# Why does good output peak below full utilisation when waiting wafers absorb ammonia?

I am modelling the post-exposure bake station for a chemically amplified resist. In my model the latent image is stored as photogenerated acid, and airborne ammonia neutralises some of that acid for as long as a lot is queueing or being processed. Loading the station more heavily puts more lots through it, but each lot then stays longer and gives fewer good dies.

With utilisation $u$, I take the cycle time proportional to $1/(1-u)$ and the yield equal to $\exp[-k/(1-u)]$, where $k>0$ is a constant. Good output is then proportional to $u\exp[-k/(1-u)]$, and its maximum is supposed to lie at

$$u^*=1+\frac{k}{2}-\sqrt{k+\frac{k^2}{4}} .$$

How does this come about, and why is it below 1 however small $k$ is? Can it also be obtained without setting a derivative to zero? I would like to know which assumptions I am relying on in either case.

---

## Answer

The formula is right, and for every $k>0$ it gives the unique global maximum on $0<u<1$. The first derivation below balances the marginal gain against the marginal loss. The second builds a family of upper bounds on the output and finds the one that is reached, without differentiating. They start from the same model, and neither uses a result of the other.

### The model and the meaning of $k$

**1. Flow.** A single station works in a steady state. It needs a mean time $t_0$ per lot, and lots are started at a rate $r$. The utilisation is $u=rt_0$, with $0<u<1$. Each lot carries $M$ dies and passes through once, without rework. A spoiled die takes up the same station time as a good one.

**2. Cycle time.** The cycle time $T$ is the waiting time plus the processing time. Every lot is assigned the same value,

$$T(u)=\frac{t_0}{1-u},$$

and its resist takes up ammonia throughout that time.

**3. Damage.** The air holds a constant number density $n$ of ammonia molecules. The resist absorbs a flux $J=v_d n$, where the uptake velocity $v_d$ is a constant. Each die has $N$ vulnerable sites at which loss of acid can ruin the pattern. A site that is still intact fails during an interval $dt$ with probability $\sigma J\,dt$, where $\sigma$ is a constant with the dimension of area. Sites fail independently, and a die is good when all its sites are intact.

**4. Objective.** The quantity to be maximised is the number of good dies per unit time. It is varied through $u$, with $t_0$, $M$ and the damage parameters held fixed.

By premise 3 the probability $P$ that a site is intact obeys $dP/dt=-\sigma JP$ with $P(0)=1$, so $P=e^{-\sigma Jt}$. The yield, meaning the probability that a die is good, is the product of $N$ such factors at $t=T$:

$$Y=e^{-N\sigma JT}=e^{-JT/\Phi_0},\qquad \Phi_0=\frac{1}{N\sigma}.$$

Here $\Phi_0$ is the absorbed dose per unit area that lowers the yield by a factor $e$. Inserting premise 2 gives

$$Y(u)=\exp\left(-\frac{k}{1-u}\right),\qquad k=\frac{v_d\,n\,t_0}{\Phi_0}. \tag{1}$$

Thus $k$ is the dose absorbed during one processing time, in units of $\Phi_0$. A lot that did not have to queue would have the yield $e^{-k}$.

The expected number of good dies per unit time is $rMY=(M/t_0)\,uY$. The factor $M/t_0$ is fixed, so the function to be maximised is

$$G(u)=u\exp\left(-\frac{k}{1-u}\right),\qquad 0<u<1. \tag{2}$$

It is the good output as a fraction of what a fully loaded station with perfect yield would deliver. A star marks a value at the optimum.

### Route 1: marginal gain against marginal loss

**The balance.** Differentiate $G=uY$, using $dY/du=-kY/(1-u)^2$:

$$\frac{dG}{du}=Y+u\frac{dY}{du}=Y\left[1-\frac{ku}{(1-u)^2}\right]. \tag{3}$$

The first term is the gain from the added lots, which come out with yield $Y$. The second is the loss on the lots that were already flowing, because the added load lengthens the cycle time of all of them. The ratio $ku/(1-u)^2$ is therefore the number of good dies lost elsewhere for each good die in the added lots.

**Existence and uniqueness.** Since $G$ is positive and the logarithm is increasing, $G$ has its maximum at the same place as

$$L(u)=\ln G=\ln u-\frac{k}{1-u}.$$

The first two derivatives are

$$L'(u)=\frac1u-\frac{k}{(1-u)^2},\qquad L''(u)=-\frac{1}{u^2}-\frac{2k}{(1-u)^3}.$$

Both terms of $L''$ are negative on $0<u<1$, so $L'$ is strictly decreasing. As $u\to0$, the term $1/u$ sends $L'$ to $+\infty$. As $u\to1$, the term $-k/(1-u)^2$ sends it to $-\infty$, for any $k>0$. By the intermediate value theorem the continuous function $L'$ has a zero, and by strict monotonicity it has no second one. The output rises to the left of this zero and falls to the right of it, so the zero is the unique global maximum.

**Location.** The condition $L'=0$ reads

$$(1-u)^2=ku, \tag{4}$$

or, multiplied out,

$$u^2-(2+k)u+1=0.$$

A quarter of the discriminant is $(1+k/2)^2-1=k+k^2/4$, so the roots are

$$u_\pm=1+\frac k2\pm\sqrt{k+\frac{k^2}{4}}.$$

The root $u_+$ exceeds 1 and lies outside the allowed interval. The constant term of the quadratic shows that $u_+u_-=1$. Hence $u_-=1/u_+$ lies strictly between 0 and 1, and

$$\boxed{u^*=1+\frac k2-\sqrt{k+\frac{k^2}{4}}<1.} \tag{5}$$

**Height of the peak.** Dividing (4) by $u^*(1-u^*)$ gives $k/(1-u^*)=(1-u^*)/u^*=1/u^*-1$. This is the exponent in the yield, so

$$Y^*=\exp\left(1-\frac1{u^*}\right),\qquad G^*=u^*\exp\left(1-\frac1{u^*}\right). \tag{6}$$

### Route 2: a ceiling that the output touches

The plan is to find numbers that $G$ cannot exceed anywhere in the interval, and then to choose among them one that $G$ reaches. Write $x=1-u$ for the idle fraction. Two inequalities are needed.

**First inequality.** For $z>-1$,

$$e^z\ge1+z,$$

with equality if and only if $z=0$. To prove it, start from Bernoulli's inequality $(1+z/m)^m\ge1+z$, valid for every positive integer $m$, and let $m\to\infty$. To see that it is strict for $z\ne0$, apply it to $z/2$ and square both sides, which are positive:

$$e^z\ge\left(1+\frac z2\right)^2=1+z+\frac{z^2}{4}>1+z.$$

Now introduce a free parameter $a>0$ and put $z=au-1$, which exceeds $-1$. The inequality becomes

$$u\le\frac1a\,e^{au-1}, \tag{7}$$

with equality if and only if $au=1$. This bounds the throughput factor by an exponential, which can be merged with the exponential in the yield.

**Second inequality.** For positive $a$, $k$ and $x$,

$$ax+\frac kx-2\sqrt{ak}=\left(\sqrt{ax}-\sqrt{\frac kx}\right)^2\ge0. \tag{8}$$

This is the inequality between the arithmetic and geometric means of $ax$ and $k/x$. Equality holds if and only if $ax=k/x$, that is, $x=\sqrt{k/a}$.

**The ceiling.** Insert (7) into (2) and use $au=a-ax$:

$$G(u)\le\frac1a\exp\left[a-1-\left(ax+\frac kx\right)\right].$$

All the dependence on utilisation now sits in the round bracket, and (8) expresses that bracket as a constant plus a square. Therefore

$$G(u)\le B(a)\exp\left[-\left(\sqrt{ax}-\sqrt{\frac kx}\right)^2\right]\le B(a), \tag{9}$$

where

$$B(a)=\frac1a\exp\left(a-1-2\sqrt{ak}\right).$$

The number $B(a)$ does not contain $u$. Each choice of $a$ thus gives a ceiling on the good output that holds over the whole interval.

**Making it touch.** The output equals $B(a)$ if and only if (7) and (8) are both equalities, which requires

$$u=\frac1a\qquad\text{and}\qquad x=\sqrt{\frac ka}.$$

The busy and idle fractions must add up to 1, and this fixes $a$. With $s=1/\sqrt a>0$ we have $u=s^2$ and $x=s\sqrt k$, so

$$s^2+s\sqrt k=1. \tag{10}$$

Completing the square gives $(s+\sqrt k/2)^2=1+k/4$, whose positive solution is

$$s=\sqrt{1+\frac k4}-\frac{\sqrt k}{2}.$$

For this $s$, take $a=1/s^2$. By (9) no utilisation gives more than $B(a)$, and the utilisation $u=s^2$ gives $B(a)$ itself. Any other utilisation has $au\ne1$, which makes (7) strict, so it gives less. The unique global maximum is therefore at

$$u^*=s^2=1+\frac k4+\frac k4-\sqrt k\,\sqrt{1+\frac k4},$$

that is,

$$\boxed{u^*=1+\frac k2-\sqrt{k+\frac{k^2}{4}}.}$$

Equation (10) also shows that $1-u^*=s\sqrt k$ is positive, so the optimum is strictly below full utilisation.

**Height of the peak.** At the touching point $\sqrt{ak}=ax=a-1$. Substituting this in the ceiling gives $B=e^{1-a}/a$, and with $a=1/u^*$,

$$G^*=u^*\exp\left(1-\frac1{u^*}\right).$$

The position and the height both agree with Route 1. Every ceiling is at least $G^*$, so the touching one is the lowest of the family.

**The cost of missing the peak.** Keep the square in (9), and insert $a=1/u^*$ and $k=(1-u^*)^2/u^*$, which are the two equality conditions. The square becomes $[x-(1-u^*)]^2/(u^*x)$, so

$$\frac{G(u)}{G^*}\le\exp\left[-\frac{(u-u^*)^2}{u^*(1-u)}\right]. \tag{11}$$

This gives a guaranteed minimum loss at any distance from the optimum.

### Consequences of the result

**Weak contamination.** Expanding the square root in powers of $\sqrt k$ gives

$$u^*=1-\sqrt k+\frac k2+O(k^{3/2}),\qquad \frac1{u^*}=1+\sqrt k+\frac k2+O(k^{3/2}).$$

In the exponential of (6) the terms of order $k$ cancel, which leaves

$$Y^*=1-\sqrt k+O(k^{3/2}),\qquad G^*=1-2\sqrt k+\frac{3k}{2}+O(k^{3/2}).$$

To leading order, the best operating point gives up a fraction $\sqrt k$ to idleness and an equal fraction to spoiled dies.

**Dependence on the ammonia level.** Equation (4) can be solved for $k$:

$$k=\frac{(1-u^*)^2}{u^*}=\frac1{u^*}-2+u^*. \tag{12}$$

Differentiating and inverting gives $du^*/dk=-u^{*2}/(1-u^{*2})$, which is negative. Since $k$ is proportional to $n$, more ammonia lowers the best utilisation. The peak height falls too. Because $L'(u^*)=0$, the shift of $u^*$ drops out of the derivative of $\ln G^*$, leaving $d\ln G^*/dk=-1/(1-u^*)$.

**A numerical case.** All parameters here are assumed, and the results belong to this model resist and station. Take air at a pressure $p$ of 10⁵ Pa and a temperature $\Theta$ of 300 K, with an ammonia mole fraction $c$ of 10⁻⁹. Take an uptake velocity of 0.1 cm/s, a dose $\Phi_0$ of 10¹⁴ cm$^{-2}$ and a processing time of 600 s.

The ideal-gas law, $n=cp/(k_B\Theta)$ with $k_B$ the Boltzmann constant, gives a density of 2.41 × 10¹⁰ cm$^{-3}$. The absorbed flux is then 2.41 × 10⁹ cm$^{-2}$ s$^{-1}$, and (1) gives $k$ = 0.0145. The table lists this case between two others with assumed lower and higher mole fractions.

| Mole fraction $c$ | $k$ | $u^*$ | $T(u^*)$ in s | $Y^*$ | $G^*$ |
|---|---|---|---|---|---|
| 10⁻¹⁰ | 0.00145 | 0.963 | 1.61 × 10⁴ | 0.962 | 0.926 |
| 10⁻⁹ | 0.0145 | 0.887 | 5290 | 0.880 | 0.780 |
| 10⁻⁸ | 0.145 | 0.685 | 1900 | 0.631 | 0.432 |

Suppose the station in the middle row is pushed to a utilisation of 0.98. The cycle time grows to 30000 s and the yield drops to 0.485. The good output is then a fraction 0.609 of its peak value, just under the bound of 0.612 given by (11).

The good output (2) is plotted against utilisation for the three rows of the table, $k$ = 0.00145, 0.0145 and 0.145, together with the line $G=u$ for air without ammonia. However small $k$ is, the output turns over and falls to zero as $u\to1$, so running above the optimum costs more than running the same distance below it. With more ammonia the peak moves to lower utilisation and lower output along the curve given by (6).

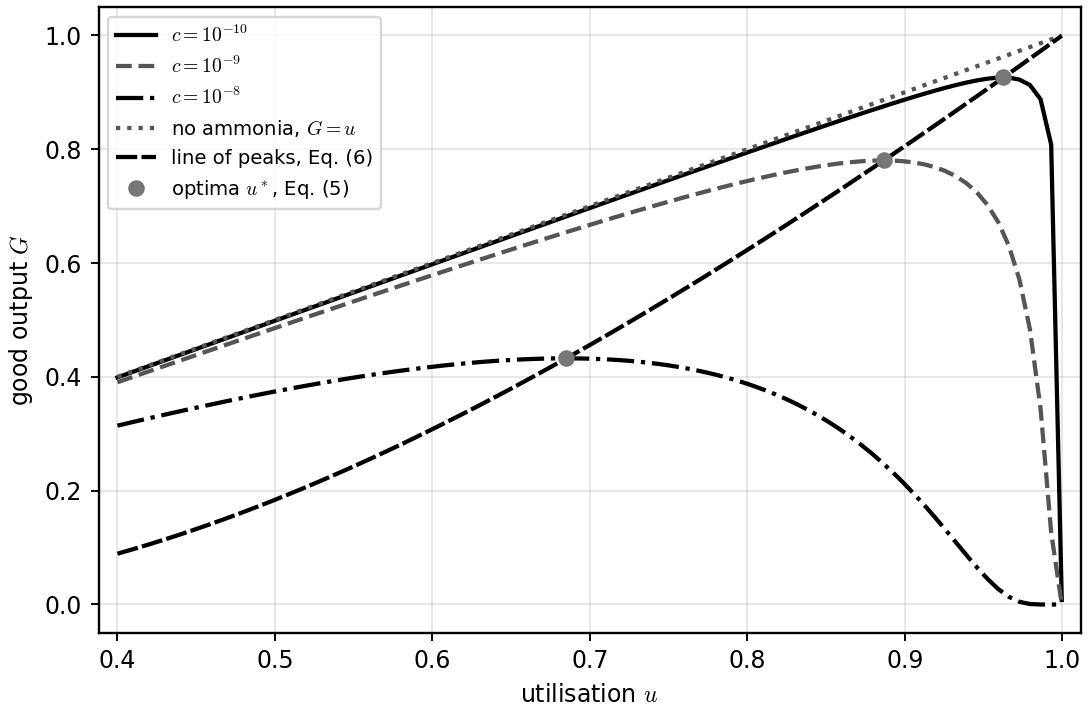

Conversely, suppose the optimum is required to be at a utilisation of at least 0.95. By (12), $k$ must not exceed 0.00263. With the other parameters unchanged, the ammonia mole fraction must not exceed 1.82 × 10⁻¹⁰.

### What each route assumes

**Route 1 assumes smoothness and uses concavity.** It treats $u$ as a continuous variable and needs the output to be differentiable. The step from a stationary point to a unique global maximum uses $L''<0$, and the step that puts the maximum inside the interval uses the signs of $L'$ near the two ends.

Those steps can be carried out for other cycle-time laws. Let $T=t_0f(u)$, where $f$ is twice differentiable, increasing and convex, and grows without bound as $u\to1$. Then $L'=1/u-kf'(u)$ is strictly decreasing. The slope $f'$ stays bounded as $u\to0$, because it is positive and nondecreasing. It must diverge as $u\to1$, since otherwise $f$ would stay finite. There is again a unique maximum below full utilisation, fixed by

$$k\,u^*f'(u^*)=1.$$

The particular choice $f=1/(1-u)$ is what turns this condition into the quadratic (4).

**Route 2 assumes the algebraic form.** It takes no derivative, and it does not presuppose that a maximum exists, since it exhibits a point at which the ceiling is reached. It needs the yield to be an exponential, so that the exponents add after (7) is applied. It also needs the exponent to be inversely proportional to the idle fraction, so that the product of $ax$ and $k/x$ is independent of $x$ in (8).

The bounds (9) and (11) hold point by point. They therefore remain valid if the start rate is restricted to a discrete set of values, although the ceiling is reached only if $u^*$ is in that set.

**Both routes assume $k>0$ and independent of $u$.** At $k=0$ the output is $G=u$, which rises throughout the interval. Both are also unaffected by a constant factor in the yield, because it rescales $G$ without moving its maximum. For example, if the resist absorbs ammonia while queueing but is protected during processing, the exposure time is $T-t_0$. The yield is then multiplied by $e^k$, and $u^*$ is unchanged.

**Both routes assume that every lot has the same cycle time.** This is premise 2, and it is stronger than a statement about the mean. To see that it matters, replace it by a queue with Poisson arrivals, independent exponentially distributed processing times and service in order of arrival. By the standard theorem for this M/M/1 queue, the time a lot spends at the station is exponentially distributed, with the same mean $t_0/x$ as before. A lot that stays for a time $t$ has the yield $e^{-kt/t_0}$, so the mean yield is

$$\bar Y=\int_0^\infty\frac{x}{t_0}\,e^{-xt/t_0}\,e^{-kt/t_0}\,dt=\frac{x}{x+k}=\frac{1}{1+k/x}.$$

This exceeds $e^{-k/x}$, by the first inequality of Route 2. The good output $\bar G=u\bar Y$ has the logarithmic derivative

$$\frac{d\ln\bar G}{du}=\frac1u-\frac{k}{(1-u)(1-u+k)},$$

which decreases strictly from $+\infty$ to $-\infty$. Its zero satisfies $u^2-2(1+k)u+1+k=0$, and the root inside the interval is

$$\bar u^*=1+k-\sqrt{k+k^2}.$$

The loss term $k/[(1-u)(1-u+k)]$ is smaller than $k/(1-u)^2$, so $\bar G$ is still rising at $u^*$, and $u^*<\bar u^*<1$. For the middle row of the table, $\bar u^*$ is 0.893, against 0.887 for $u^*$. The optimum lies strictly below full utilisation in both models, and (5) is its value when the yield is $\exp[-k/(1-u)]$.